Dear colleague,

In a vacuum-gap ultrasonic cell the ambient pressure pushes the moving plate towards the fixed electrode before any voltage is applied. If this push alone moves the plate by xp, the collapse voltage falls from its pressure-free value Vc0 to

Vc = Vc0 (1 − xp/g0)^(3/2), 0 ≤ xp < g0,

and collapse occurs at the total displacement xp + (g0 − xp)/3. Here g0 is the gap with neither pressure nor voltage. I derive both statements below and then work them out for a silicon cell in sea-level air.

PREMISES

1. The plate moves as a rigid piston, parallel to the fixed electrode. Its displacement x is positive towards that electrode, so the gap is g0 − x.

2. The suspension is linear, with restoring force −kx and constant k > 0.

3. The cavity is evacuated, so no gas inside it pushes back. The outside pressure P is held fixed and exerts a force PS on the piston. The effective area S does not depend on x. It may differ from the electrode area A, because the suspension also collects pressure.

4. The electrodes are bare, ideal conductors. The field between them is uniform, and fringing fields are left out. V is the electrostatic potential difference across the gap.

5. V is raised slowly from zero, so that the plate follows its stable equilibrium as long as there is one. The collapse voltage is the voltage at which this equilibrium ends.

THE ELECTROSTATIC FORCE

The capacitance is C(x) = ε0A/(g0 − x). Let the piston advance by dx at constant V. The source delivers the charge V dC and hence the energy V² dC. The field energy CV²/2 grows by V² dC/2. The other half is mechanical work on the piston, so the force towards the fixed electrode is

Fe = (V²/2) dC/dx = ε0AV² / [2(g0 − x)²].   (1)

REMOVING THE PRESSURE FROM THE PROBLEM

The net force on the piston is

N = −kx + PS + ε0AV² / [2(g0 − x)²].   (2)

With V = 0 it vanishes at

xp = PS/k.   (3)

Now measure the displacement from this point. Define

u = x − xp,   G = g0 − xp.

Then −kx + PS = −ku, and g0 − x = G − u. Equation (2) becomes

N = −ku + ε0AV² / [2(G − u)²].   (4)

This is the net force on a piston with the same k and A, no pressure, and initial gap G. The constant pressure force has therefore been absorbed completely into a shorter gap. This step needs the linear spring of premise 2 and the constant force of premise 3.

WHERE THE EQUILIBRIUM ENDS

Setting N = 0 in (4) gives

ε0AV²/2 = k f(u),   f(u) = u(G − u)².   (5)

The left side is not negative, so an equilibrium with an open gap has 0 ≤ u < G. The derivative of f is

f′(u) = (G − u)² − 2u(G − u) = (G − u)(G − 3u).

Thus f rises from zero at u = 0 to a maximum at u = G/3, and falls back to zero at u = G. Its maximum is

f(G/3) = (G/3)(2G/3)² = 4G³/27.   (6)

For stability, a small advance of the piston must produce a net force that pushes it back, which means dN/du < 0. From (4),

dN/du = −k + ε0AV²/(G − u)³.

At an equilibrium, (5) gives ε0AV² = 2ku(G − u)². Inserting this,

dN/du = −k + 2ku/(G − u) = −k(G − 3u)/(G − u).   (7)

This is negative for u < G/3 and positive for G/3 < u < G. The equilibrium that starts at u = 0 when V = 0 therefore remains stable while V rises, until it reaches u = G/3.

Beyond that voltage the left side of (5) exceeds the maximum of kf. For 0 < u < G we can write

N = [ε0AV²/2 − k f(u)] / (G − u)²,

which is then positive everywhere. For u ≤ 0, N is positive as well, because −ku ≥ 0 and the electrostatic force is positive. The net force thus drives the piston towards the fixed electrode from every open position, and the gap closes.

THE COLLAPSE VOLTAGE

Put (6) into (5):

ε0AVc²/2 = 4kG³/27,

Vc = √[8k(g0 − xp)³ / (27ε0A)].   (8)

Without pressure, xp = 0 and

Vc0 = √[8kg0³ / (27ε0A)].   (9)

Dividing (8) by (9) cancels k, A and ε0, and leaves

Vc = Vc0 (1 − xp/g0)^(3/2).   (10)

The displacement at collapse follows from u = G/3:

xc = xp + (g0 − xp)/3 = g0/3 + 2xp/3.   (11)

Pressure thus lowers the voltage of collapse but moves the point of collapse deeper into the gap. The part of the travel produced by the voltage is (g0 − xp)/3, which is shorter than the pressure-free travel g0/3.

TWO FORMS FOR THE LABORATORY

If you measure Vc0 with no pressure difference and Vc at ambient pressure, on the same cell, (10) can be solved for the static deflection:

xp = g0 [1 − (Vc/Vc0)^(2/3)].   (12)

For the response to a small change of pressure, differentiate (8) with respect to P, using dxp/dP = S/k:

dVc/dP = −(3/2) Vc S / [k(g0 − xp)].   (13)

At low pressure, (10) has the tangent Vc0[1 − 3xp/(2g0)]. The second derivative of (1 − z)^(3/2) is (3/4)(1 − z)^(−1/2), which is positive for 0 ≤ z < 1. The curve therefore lies above its tangent for every xp between 0 and g0, and the tangent overstates the drop in voltage.

How far can the tangent stand in for the full result as the static deflection grows? The plot shows Vc/Vc0 against xp/g0 from (10) together with the tangent; in these ratios no cell parameter remains to be fixed. The two curves nearly coincide at small deflection, then separate more and more, with the tangent below.

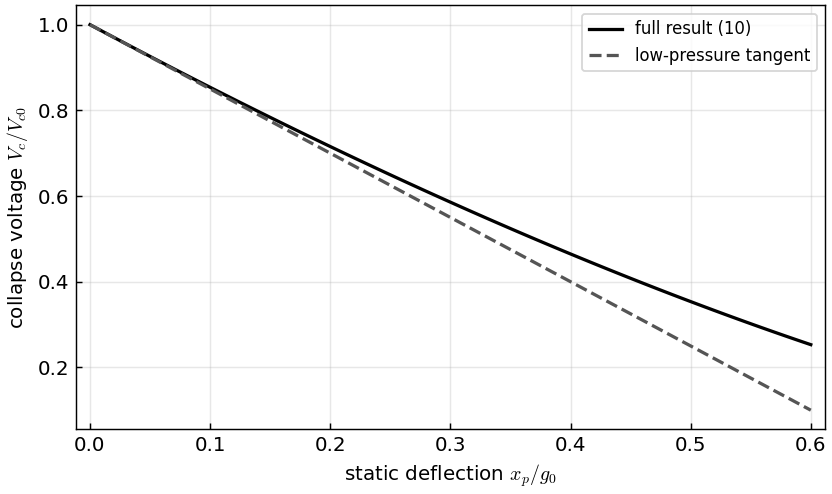

A SILICON CELL THAT MOVES AS A PISTON

To obtain k and S from elastic constants, consider a long model cell with a rigid central bar of width b. On each side a thin silicon strip, of span L and thickness t, joins the bar to a fixed frame. The fixed electrode lies under the bar alone and has the same width b. I treat a length ℓ of the cell as uniform along its long axis, leaving out the ends. The strips bend linearly as thin plates, without mid-plane tension or shear deformation, and are flat when unloaded.

Let the strip normal be [001], its span [100] and its long axis [010]. The strain along the long axis is zero, and so is the stress along the normal. With εs and εn the strains along the span and the normal, Hooke's law for a cubic crystal gives

σs = C11 εs + C12 εn,   0 = C12 εs + C11 εn.

Eliminating εn gives σs = Y εs, with

Y = C11 − C12²/C11.   (14)

At height z from the mid-plane, bending produces a strain of magnitude |z w″|, where w(s) is the deflection and s runs from the frame to the bar. Integrating Yz² over the thickness gives the bending stiffness per unit length of cell,

D = Yt³/12.   (15)

The strip obeys D w⁗ = P. It is clamped at the frame, so w(0) = w′(0) = 0. At the bar, which does not tilt, w(L) = x and w′(L) = 0. These four conditions fix

w(s) = x(3s²/L² − 2s³/L³) + P s²(L − s)²/(24D).   (16)

Counted positive towards the fixed electrode, the force of one strip on the bar, per unit length, is

D w‴(L) = −12Dx/L³ + PL/2.   (17)

The first term is the elastic restoring force. The second says that half of the pressure load on a strip is carried by the bar, the other half by the frame. Adding two strips and the direct load Pb on the bar, then multiplying by ℓ, we find

k = 24Dℓ/L³ = 2Yt³ℓ/L³,   S = (b + L)ℓ,   A = bℓ.   (18)

The premises of the piston model are met, and ℓ cancels from xp and from both collapse voltages.

NUMBERS AT SEA LEVEL

I choose b = 40 µm, L = 20 µm, t = 1.5 µm and g0 = 300 nm for the model cell, and take the sea-level pressure as P = 101325 Pa. The elastic constants of silicon are C11 = 165.64 GPa and C12 = 63.94 GPa (compiled values, Oses 2018, temperature not stated).

Equation (14) gives Y = 141 GPa, and (18) gives k/ℓ = 1.19 × 10⁸ N/m². From (3), the air alone moves the bar by

xp = P(b + L)/(k/ℓ) = 51.1 nm,   xp/g0 = 0.170.

The pressure-free collapse voltage from (9) is

Vc0 = 51.8 V.

At sea level, (10) and (11) give

Vc = 39.2 V,   xc = 134 nm.

The ambient-pressure shift is therefore Vc − Vc0 = −12.7 V. The tangent formula would have put the collapse at 38.6 V, below the value from (10), as its convexity requires.

The forces at the collapse point provide a check. Per unit length of cell, the suspension pulls back with 15.9 N/m. The air pushes with 6.08 N/m and the electric field pulls with 9.87 N/m, and these two add up to the restoring force.

Finally, (13) gives dVc/dP = −0.119 mV/Pa at this operating point: a rise in barometric pressure lowers the collapse voltage of the model cell at this rate.

Yours,
Elias